# Survival of a buried contaminant sheet during a pre-etch

## Result

A contaminant buried below the starting surface for epitaxy spreads by diffusion while a pre-etch moves the surface towards it. The fraction left in the solid is calculated here under four premises.

1. The solid is planar and semi-infinite. The depth $x$ is measured from the position of the surface at time $t=0$. The surface recedes at a constant speed $v>0$, so that the removed thickness is $h=vt$ and the solid occupies $x>vt$.
2. The contaminant is dilute and obeys Fick's law with a constant diffusivity $D>0$. There are no sources, traps or fields in the solid.
3. At $t=0$ the contaminant forms a sheet of $Q$ atoms per unit area at depth $a>0$, so that its concentration is $c(x,0)=Q\,\delta(x-a)$.
4. The surface is absorbing: $c(vt,t)=0$, and an atom that reaches it does not return. The concentration and its gradient vanish far inside the solid.

Write $\varphi(u)=e^{-u^2/2}/\sqrt{2\pi}$ for the standard normal density and $\Phi(u)=\tfrac12\operatorname{erfc}(-u/\sqrt2)$ for its distribution function. The fraction of the sheet that is still in the solid at time $t$ is

$$S=\Phi\!\left(\frac{a-vt}{\sqrt{2Dt}}\right)-e^{va/D}\,\Phi\!\left(-\frac{a+vt}{\sqrt{2Dt}}\right).\tag{1}$$

It depends on two pure numbers, the Péclet number $P$ and the reduced etch depth $\tau$:

$$P=\frac{va}{D},\qquad \tau=\frac{vt}{a}=\frac ha .$$

Equation (1) has the following consequences.

- The thickness that has been removed when an atom leaves the solid has mean $a$ and variance $2Da/v$.
- Less than half of the sheet survives an etch to its original depth, $h=a$.
- For large $h$ the surviving fraction falls in proportion to $h^{-3/2}e^{-vh/4D}$, and the mean depth of the survivors below the receding surface tends to $4D/v$.
- For a fixed removed thickness $h>a$ there is one etch speed that leaves the most contaminant behind.

Problems 1 to 3 prove (1), Problems 4 to 8 derive its consequences, and Problem 9 applies it to an arsenic sheet. The abbreviations

$$\sigma=\sqrt{2Dt},\qquad u_\pm=\frac{vt\pm a}{\sigma}=(\tau\pm1)\sqrt{\frac{P}{2\tau}}$$

are used throughout. They satisfy $u_+^2-u_-^2=4avt/\sigma^2=2P$, and therefore

$$e^{P}\varphi(u_+)=\varphi(u_-),\qquad u_+-u_-=\frac{2a}{\sigma}.\tag{2}$$

## Problem 1. The frame of the receding surface

Let $z=x-vt$ be the depth below the instantaneous surface, and let $C(z,t)=c(x,t)$. Show that

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2}+v\frac{\partial C}{\partial z},\qquad C(0,t)=0,\qquad C(z,0)=Q\,\delta(z-a),\tag{3}$$

and that the surviving fraction $S=Q^{-1}\int_0^\infty C\,dz$ obeys

$$-\frac{dS}{dt}=\frac DQ\,\frac{\partial C}{\partial z}\bigg|_{z=0}.\tag{4}$$

**Solution.** In the frame of the crystal, Fick's law and conservation of atoms give $\partial_tc=D\,\partial_x^2c$. The chain rule applied to $c(x,t)=C(x-vt,t)$ gives $\partial_tc=\partial_tC-v\,\partial_zC$ and $\partial_x^2c=\partial_z^2C$. Substitution yields the differential equation in (3). The surface lies at $z=0$, and $z=x$ at $t=0$, so premises 3 and 4 give the two conditions.

The equation has the form $\partial_tC=-\partial_zJ$, with the flux

$$J=-D\,\partial_zC-vC$$

counted positive into the solid. Seen from the surface, the contaminant therefore drifts outward at speed $v$. Integration over $z>0$, with $J\to0$ at large depth, gives

$$Q\,\frac{dS}{dt}=J(0,t)=-D\,\partial_zC(0,t)-vC(0,t).$$

The last term vanishes at an absorbing surface, which leaves (4).

## Problem 2. The concentration profile

Show that (3) is solved by

$$C(z,t)=\frac Q\sigma\left[\varphi\!\left(\frac z\sigma+u_-\right)-e^{P}\,\varphi\!\left(\frac z\sigma+u_+\right)\right],\tag{5}$$

and that $C>0$ for $z>0$ and $t>0$.

**Solution.** The drift term is removed by writing $C=EW$ with

$$E=\exp\!\left[-\frac{v(z-a)}{2D}-\frac{v^2t}{4D}\right].$$

With subscripts for partial derivatives,

$$C_t=E\left(W_t-\frac{v^2}{4D}W\right),\qquad C_z=E\left(W_z-\frac{v}{2D}W\right),$$

$$C_{zz}=E\left(W_{zz}-\frac vDW_z+\frac{v^2}{4D^2}W\right).$$

In the combination $DC_{zz}+vC_z$ the terms in $W_z$ cancel, and the terms in $W$ add up to $-v^2W/4D$, the same as in $C_t$. Hence $W_t=DW_{zz}$. Since $E=1$ at $z=a$, $t=0$, the conditions become $W(z,0)=Q\,\delta(z-a)$ and $W(0,t)=0$.

This is diffusion beside an absorbing plane at rest. A source at $z=a$ and a negative image at $z=-a$ give a function that is odd in $z$ and so vanishes on the plane:

$$W=\frac{Q}{\sqrt{4\pi Dt}}\left[e^{-(z-a)^2/4Dt}-e^{-(z+a)^2/4Dt}\right].\tag{6}$$

The image lies outside the solid and does not alter the initial condition there. For $z>0$ we have $(z-a)^2<(z+a)^2$, so $W$ is positive, and so is $C$.

Multiplication by $E$ and completion of the squares turn the two exponents into

$$-\frac{(z-a)^2}{4Dt}-\frac{v(z-a)}{2D}-\frac{v^2t}{4D}=-\frac{(z-a+vt)^2}{4Dt},$$

$$-\frac{(z+a)^2}{4Dt}-\frac{v(z-a)}{2D}-\frac{v^2t}{4D}=-\frac{(z+a+vt)^2}{4Dt}+\frac{va}{D}.$$

With $4Dt=2\sigma^2$ these are the two terms of (5). The image thus carries the weight $e^P$. By (2), this is the weight that makes the two terms cancel at $z=0$ for every $t>0$.

## Problem 3. The surviving fraction

(a) Prove (1). (b) Show that $0<S<\Phi(-u_-)$, and that $S$ runs from 1 at $t=0$ to 0 as $t\to\infty$. (c) Show that (1) is a lower bound on the surviving fraction when the absorbing condition is replaced by one that keeps a bounded, non-negative concentration at the surface.

**Solution.** (a) The substitution $y=z/\sigma+u$ gives

$$\int_0^\infty\varphi\!\left(\frac z\sigma+u\right)\frac{dz}{\sigma}=\int_u^\infty\varphi(y)\,dy=\Phi(-u).$$

Applied to both terms of (5), it yields

$$S=\Phi(-u_-)-e^P\,\Phi(-u_+),\tag{7}$$

which is (1). The first term is the part of a Gaussian, spreading freely about $x=a$ in an unbounded solid, that lies beyond the plane $x=vt$. The second term is the further loss caused by absorption during the etch.

(b) $S$ is positive because $C$ is, and $S<\Phi(-u_-)$ because the subtracted term is positive. As $t\to0$, $u_-\to-\infty$ and $u_+\to+\infty$, so $S\to1$. As $t\to\infty$, $u_-\to+\infty$, and the upper bound forces $S\to0$.

(c) Let $\tilde C$ solve the same differential equation with the same initial sheet and with $\tilde C(0,t)\ge0$. Take the difference $\tilde C-C$ to be continuous and bounded on every finite time interval. It solves the differential equation in (3), vanishes at $t=0$ and is non-negative at $z=0$. The maximum principle for parabolic equations then gives $\tilde C\ge C$ throughout the solid. Integration over $z$ shows that the surviving fraction is at least $S$.

## Problem 4. When the atoms leave

Show that the fraction removed per unit time, $f=-dS/dt$, is

$$f(t)=\frac{a}{\sqrt{4\pi Dt^3}}\exp\!\left[-\frac{(a-vt)^2}{4Dt}\right].\tag{8}$$

Show also that the removal time has mean $a/v$ and variance $2Da/v^3$.

**Solution.** Differentiate (7) and use both parts of (2):

$$\frac{dS}{dt}=-\varphi(u_-)\frac{du_-}{dt}+e^P\varphi(u_+)\frac{du_+}{dt}=\varphi(u_-)\,\frac{d}{dt}\frac{2a}{\sigma}=-\frac{a}{\sigma t}\,\varphi(u_-).$$

This is (8). The surface flux gives the same answer. With $\varphi'(u)=-u\varphi(u)$, the right side of (4) equals $(D/\sigma^2)(u_+-u_-)\varphi(u_-)=a\varphi(u_-)/\sigma t$.

Since $f>0$, the function $S$ decreases strictly. By Problem 3(b), $f$ integrates to 1 for every positive speed, so it is the probability density of the time at which an atom leaves.

The moments follow from the Laplace transform of $f$. For $p\ge0$ put $w=\sqrt{v^2+4Dp}$. Then

$$-\frac{(a-vt)^2}{4Dt}-pt=-\frac{(a-wt)^2}{4Dt}+\frac{a(v-w)}{2D}.$$

Thus $e^{-pt}f$ is a constant times the density (8) for the speed $w$, and that density integrates to 1. It follows that

$$\ln\int_0^\infty e^{-pt}f\,dt=\frac{a(v-w)}{2D}=-\frac av\,p+\frac{Da}{v^3}\,p^2+O(p^3).$$

In this cumulant expansion the coefficient of $-p$ is the mean and the coefficient of $p^2/2$ is the variance, which gives $a/v$ and $2Da/v^3$. The thickness $h=vt$ removed at the moment of departure therefore has mean $a$, whatever the value of $D$, and standard deviation

$$\Delta h=\sqrt{\frac{2Da}{v}}=a\sqrt{\frac2P}.\tag{9}$$

## Problem 5. The nominal depth, the sharp limit and the tail

(a) Show that an etch to the original depth of the sheet leaves

$$S\big|_{\tau=1}=\tfrac12\left(1-e^P\operatorname{erfc}\sqrt P\right)<\tfrac12 .\tag{10}$$

(b) Show that, as $P\to\infty$ at fixed $\tau$, $S$ tends to 1 for $\tau<1$ and to 0 for $\tau>1$.

(c) Show that for $\tau>1$

$$\left(1-\frac{3}{u_-^2}\right)B<S<B,\qquad B=\frac{2}{\tau^2-1}\sqrt{\frac{\tau}{\pi P}}\;\exp\!\left[-\frac{P(\tau-1)^2}{4\tau}\right].\tag{11}$$

**Solution.** (a) At $\tau=1$ we have $u_-=0$ and $u_+=\sqrt{2P}$. Inserting $\Phi(0)=\tfrac12$ and $\Phi(-\sqrt{2P})=\tfrac12\operatorname{erfc}\sqrt P$ in (7) gives (10).

(b) Introduce the Mills ratio

$$M(u)=\frac{\Phi(-u)}{\varphi(u)}=\int_0^\infty e^{-uy-y^2/2}\,dy ,\tag{12}$$

whose integral form follows from $\Phi(-u)=\int_0^\infty\varphi(u+y)\,dy$. Dropping the factor $e^{-y^2/2}$ shows that $M(u)<1/u$ for $u>0$. By (2), the second term of (7) is

$$e^P\Phi(-u_+)=\varphi(u_-)M(u_+)<\frac{1}{\sqrt{2\pi}\,u_+},$$

and it vanishes as $P\to\infty$. In the same limit $u_-$ tends to $-\infty$ for $\tau<1$ and to $+\infty$ for $\tau>1$, so the first term tends to 1 or to 0. Without diffusion, the whole sheet leaves when the surface reaches it.

(c) Equations (2), (7) and (12) combine to

$$S=\varphi(u_-)\int_0^\infty\left(e^{-u_-y}-e^{-u_+y}\right)e^{-y^2/2}\,dy .$$

For $\tau>1$ we have $0<u_-<u_+$, so the bracket is positive. The inequality $e^{-y^2/2}<1$ gives

$$S<\varphi(u_-)\left(\frac1{u_-}-\frac1{u_+}\right),$$

and the right side, written in terms of $\tau$ and $P$, is $B$. The inequality $e^{-y^2/2}>1-y^2/2$ gives $S>B-\varphi(u_-)(u_-^{-3}-u_+^{-3})$. The lower bound in (11) then follows from

$$\frac1{u_-^3}-\frac1{u_+^3}=\left(\frac1{u_-}-\frac1{u_+}\right)\left(\frac1{u_-^2}+\frac1{u_-u_+}+\frac1{u_+^2}\right)<\frac{3}{u_-^2}\left(\frac1{u_-}-\frac1{u_+}\right).$$

As $\tau\to\infty$ at fixed $P$, $u_-$ grows without limit and $S/B\to1$. With $(\tau-1)^2/\tau=\tau-2+1/\tau$, the tail is

$$S\sim\frac{2\,e^{P/2}}{\sqrt{\pi P}}\;\tau^{-3/2}\,e^{-P\tau/4}.$$

Because $P\tau/4=vh/4D$, the exponential factor falls by $e$ for each further thickness $4D/v$ that is removed.

## Problem 6. The effect of the etch speed

(a) Show that at fixed time a faster etch leaves less contaminant, and that

$$S<\operatorname{erf}\frac{a}{\sqrt{4Dt}}.\tag{13}$$

(b) Show that at fixed removed thickness $S$ increases with $P$ if $\tau\le1$. Show that for $\tau>1$ it has a single maximum, located at

$$P_*=\frac{2\tau\,u_*^2}{(1+\tau)^2},\qquad\text{where}\quad u_*M(u_*)=\frac{1+\tau}{2\tau}.\tag{14}$$

**Solution.** (a) At fixed $t$, $a$ and $D$, the difference $u_+-u_-$ does not depend on $v$. When (7) is differentiated, the two terms containing $\varphi$ therefore cancel by (2). The derivative of $e^P$ remains:

$$\left(\frac{\partial S}{\partial v}\right)_t=-\frac aD\,e^P\,\Phi(-u_+)<0 .$$

Hence $S$ lies below its value at $v=0$, which is $\Phi(a/\sigma)-\Phi(-a/\sigma)$. This is the right side of (13), the fraction that survives beside an absorbing surface at rest.

(b) At fixed $\tau$ we have $u_+-u_-=\sqrt{2P/\tau}$, whose derivative with respect to $P$ is $1/\sqrt{2P\tau}=(1+\tau)/(2\tau u_+)$. Equations (2), (7) and (12) give

$$\left(\frac{\partial S}{\partial P}\right)_\tau=\frac{\varphi(u_-)}{u_+}\left[\frac{1+\tau}{2\tau}-u_+M(u_+)\right].$$

Rescaling the integration variable in (12) shows that, for $u>0$,

$$uM(u)=\int_0^\infty e^{-y}\,e^{-y^2/2u^2}\,dy .$$

This function rises strictly from 0 to 1 as $u$ goes from 0 to infinity, and $u_+$ rises with $P$ over the same range.

For $\tau\le1$, the ratio $(1+\tau)/2\tau$ is at least 1, so the bracket is positive for every $P$. For $\tau>1$ the ratio lies between $\tfrac12$ and 1, and the bracket changes sign once, from positive to negative, at $u_+=u_*$. Solving $u_+=(1+\tau)\sqrt{P/2\tau}$ for $P$ gives (14).

On either side of this maximum $S$ tends to zero. For a fast etch this is Problem 5(b). For a slow etch it follows from (13), which reads $S<\operatorname{erf}\sqrt{P/4\tau}$: the etch lasts long enough for the atoms to diffuse to the surface.

The two cases of part (b) appear when (7) is plotted against $P$, which is proportional to the etch speed at fixed $a$ and $D$, for five fixed removed thicknesses $\tau=h/a$. For $\tau=\tfrac12$ the surviving fraction rises towards 1, and for $\tau=1$ it rises but stays below one half. Each curve with $\tau>1$ passes through a single maximum, which moves to smaller $P$ as the etch goes deeper; for $\tau=2$ it lies at a $P_*$ of 0.840, where the fraction is 0.127.

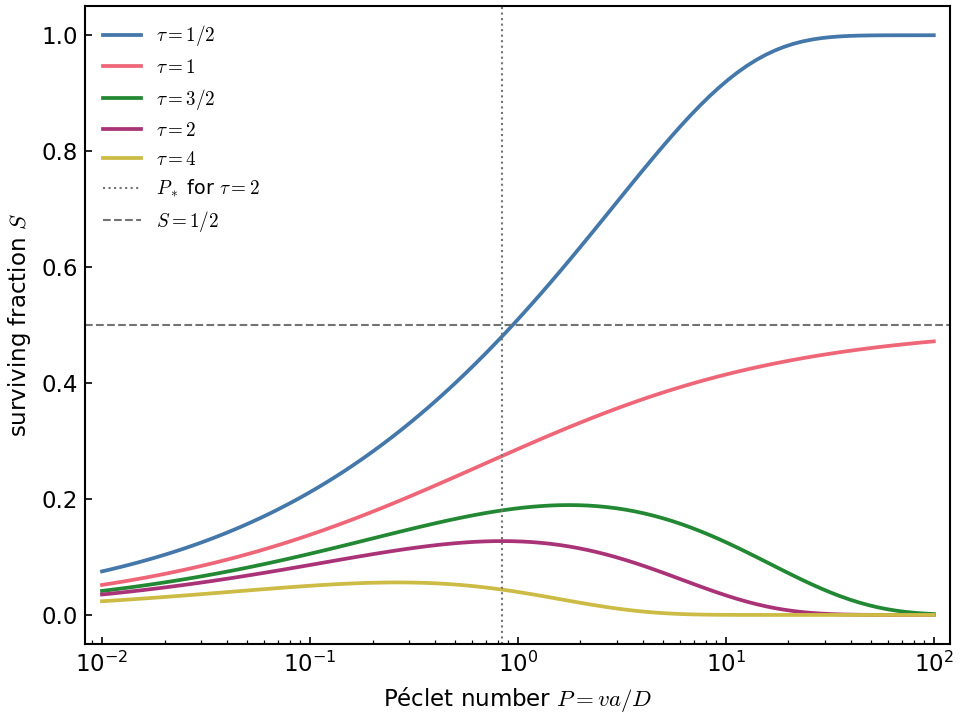

## Problem 7. The thickness needed to reach a target

Let the target be a surviving fraction $\varepsilon$ with $0<\varepsilon<\tfrac12$, and define $n>0$ by $\Phi(-n)=\varepsilon$. Show that there is a unique thickness $h_\varepsilon$ at which $S=\varepsilon$, and that

$$h_\varepsilon<h_s=a+L+\sqrt{L^2+2aL},\qquad L=\frac{n^2D}{v}.\tag{15}$$

**Solution.** $S$ is continuous and falls strictly from 1 to 0 by Problems 3 and 4, so it takes the value $\varepsilon$ once.

By Problem 3(b), $S<\varepsilon$ at the thickness for which $u_-=n$. With $t=h/v$, this condition reads $h-a=n\sqrt{2Dh/v}$. Squaring gives

$$h^2-2(a+L)h+a^2=0 .$$

The two roots have the product $a^2$. The condition requires $h>a$ and so selects the larger root, which is $h_s$. Since $S$ is already below $\varepsilon$ there, $h_\varepsilon<h_s$.

The sufficient over-etch $h_s-a$ is asymptotic to $\sqrt{2aL}=n\,\Delta h$ as $L/a\to0$. As $L/a\to\infty$ it is asymptotic to $2L$, which does not depend on the depth of the sheet.

## Problem 8. Where the survivors lie

Show that the mean depth of the survivors below the instantaneous surface is

$$\bar z=\frac{(a-vt)\,\Phi(-u_-)+(a+vt)\,e^P\,\Phi(-u_+)}{S}.\tag{16}$$

Show also that, as $t\to\infty$,

$$\frac{C}{QS}\to\left(\frac{v}{2D}\right)^2z\,e^{-vz/2D},\qquad \bar z\to\frac{4D}{v}.\tag{17}$$

**Solution.** By definition $\bar z=(QS)^{-1}\int_0^\infty zC\,dz$. The substitution used in Problem 3 gives

$$\int_0^\infty z\,\varphi\!\left(\frac z\sigma+u\right)\frac{dz}{\sigma}=\sigma\left[\varphi(u)-u\,\Phi(-u)\right].$$

When this is applied to (5), the terms in $\varphi$ cancel by (2). Inserting $\sigma u_\pm=vt\pm a$ in the remaining terms yields (16).

For the limit, combine the exponentials of (6):

$$C=\frac{QE}{\sqrt{\pi Dt}}\;e^{-(z^2+a^2)/4Dt}\,\sinh\frac{az}{2Dt}.$$

Apart from factors that do not depend on $z$, the profile is

$$g(z,t)=\frac{2Dt}{a}\,\sinh\!\left(\frac{az}{2Dt}\right)e^{-z^2/4Dt}\,e^{-vz/2D},$$

which tends to $z\,e^{-vz/2D}$. Since $\sinh y\le ye^y$ for $y\ge0$, we have $g\le z\,e^{-vz/4D}$ for $t\ge2a/v$. By dominated convergence, the limit may be taken inside the integrals of $g$ and $zg$. These tend to $(2D/v)^2$ and $2(2D/v)^3$, which proves (17).

The limiting profile peaks at $z=2D/v$ and does not depend on $a$. It travels with the surface at a fixed shape while its amplitude decays.

## Problem 9. An arsenic sheet 10 nm deep at 1050 °C

A sheet of arsenic lies 10 nm below the surface of a silicon wafer that is pre-etched at 1050 °C. Treat it as a model system that obeys premises 1 to 4, including the absorbing surface. The temperature enters through $D$ and $v$. Take an assumed diffusivity of 5 × 10⁻¹⁵ cm²/s, an assumed dose of 10¹² cm⁻², and three assumed etch speeds of 0.01, 0.1 and 1 nm/s. The results are those of this model.

(a) For each speed, find the surviving fraction at $h=a$ and at $h=2a$, and the thickness and time needed to reach a target fraction $\varepsilon$ of 0.001.

(b) Find the speed that leaves the most arsenic at $h=2a$.

(c) For the middle speed, check the result at the target against (11) and locate the remaining arsenic.

**Solution.** (a) The diffusivity equals 0.50 nm²/s, so $P=1$ corresponds to the speed $D/a$, which is 0.050 nm/s. The fraction at $h=a$ follows from (10). At $h=2a$, equation (7) becomes

$$S=\Phi\!\left(-\tfrac12\sqrt P\right)-e^P\,\Phi\!\left(-\tfrac32\sqrt P\right).$$

The thickness $h_\varepsilon$ is the numerical root of $S=\varepsilon$. The sufficient thickness $h_s$ follows from (15), with $n$ equal to 3.09.

| Etch speed $v$ (nm/s) | 0.01 | 0.1 | 1 |
|---|---|---|---|
| Péclet number $P$ | 0.20 | 2.0 | 20 |
| Mean removal time $a/v$ (s) | 1000 | 100 | 10 |
| Spread $\Delta h$ from (9) (nm) | 31.6 | 10 | 3.16 |
| Tail length $4D/v$ (nm) | 200 | 20 | 2 |
| $S$ at $h=a$ | 0.178 | 0.332 | 0.438 |
| $S$ at $h=2a$ | 0.105 | 0.115 | 0.00789 |
| Required thickness $h_\varepsilon$ (nm) | 392 | 83.5 | 24.3 |
| Required time $h_\varepsilon/v$ (s) | 3.92 × 10⁴ | 835 | 24.3 |
| Sufficient thickness $h_s$ (nm) | 975 | 115 | 25.7 |

At $h=a$ the surviving fraction rises with the speed and stays below one half, as Problems 5 and 6 require. At none of the three speeds does an etch to twice the depth of the sheet reach the target.

At the middle speed, the etch to $h=2a$ takes 200 s and leaves 1.15 × 10¹¹ arsenic atoms per cm². The first term of (1) alone would give a fraction of 0.240, which is 2.09 times the full result. An absorbing surface at rest would leave a fraction of 0.520 after the same time, by (13).

(b) For $\tau=2$, the condition in (14) is $u_*M(u_*)=\tfrac34$. Its root is 1.37, and $P_*=4u_*^2/9$ equals 0.840. The least favourable speed, $P_*D/a$, is 0.0420 nm/s, and it leaves a fraction of 0.127. This speed lies between the two lower speeds of the table, where the fraction at $h=2a$ first rises and then falls.

(c) At the middle speed the target is reached when $\tau$ is 8.35, where $u_-$ is 2.54. The bounds (11) place $S$ between 7.06 × 10⁻⁴ and 0.00132, an interval that contains the target. By (16), the remaining 1.0 × 10⁹ atoms per cm² lie at a mean depth of 15.9 nm, compared with the limit of 20 nm from (17). They are thus deeper below the new surface, on average, than the sheet was below the original one.

In this model, reducing an arsenic sheet 10 nm deep to a fraction of 0.001 requires the removal of 83.5 nm of silicon at 0.1 nm/s, or of 24.3 nm at 1 nm/s. By Problem 3(c), a surface that keeps a non-zero arsenic concentration requires at least these thicknesses at the same $D$ and $v$.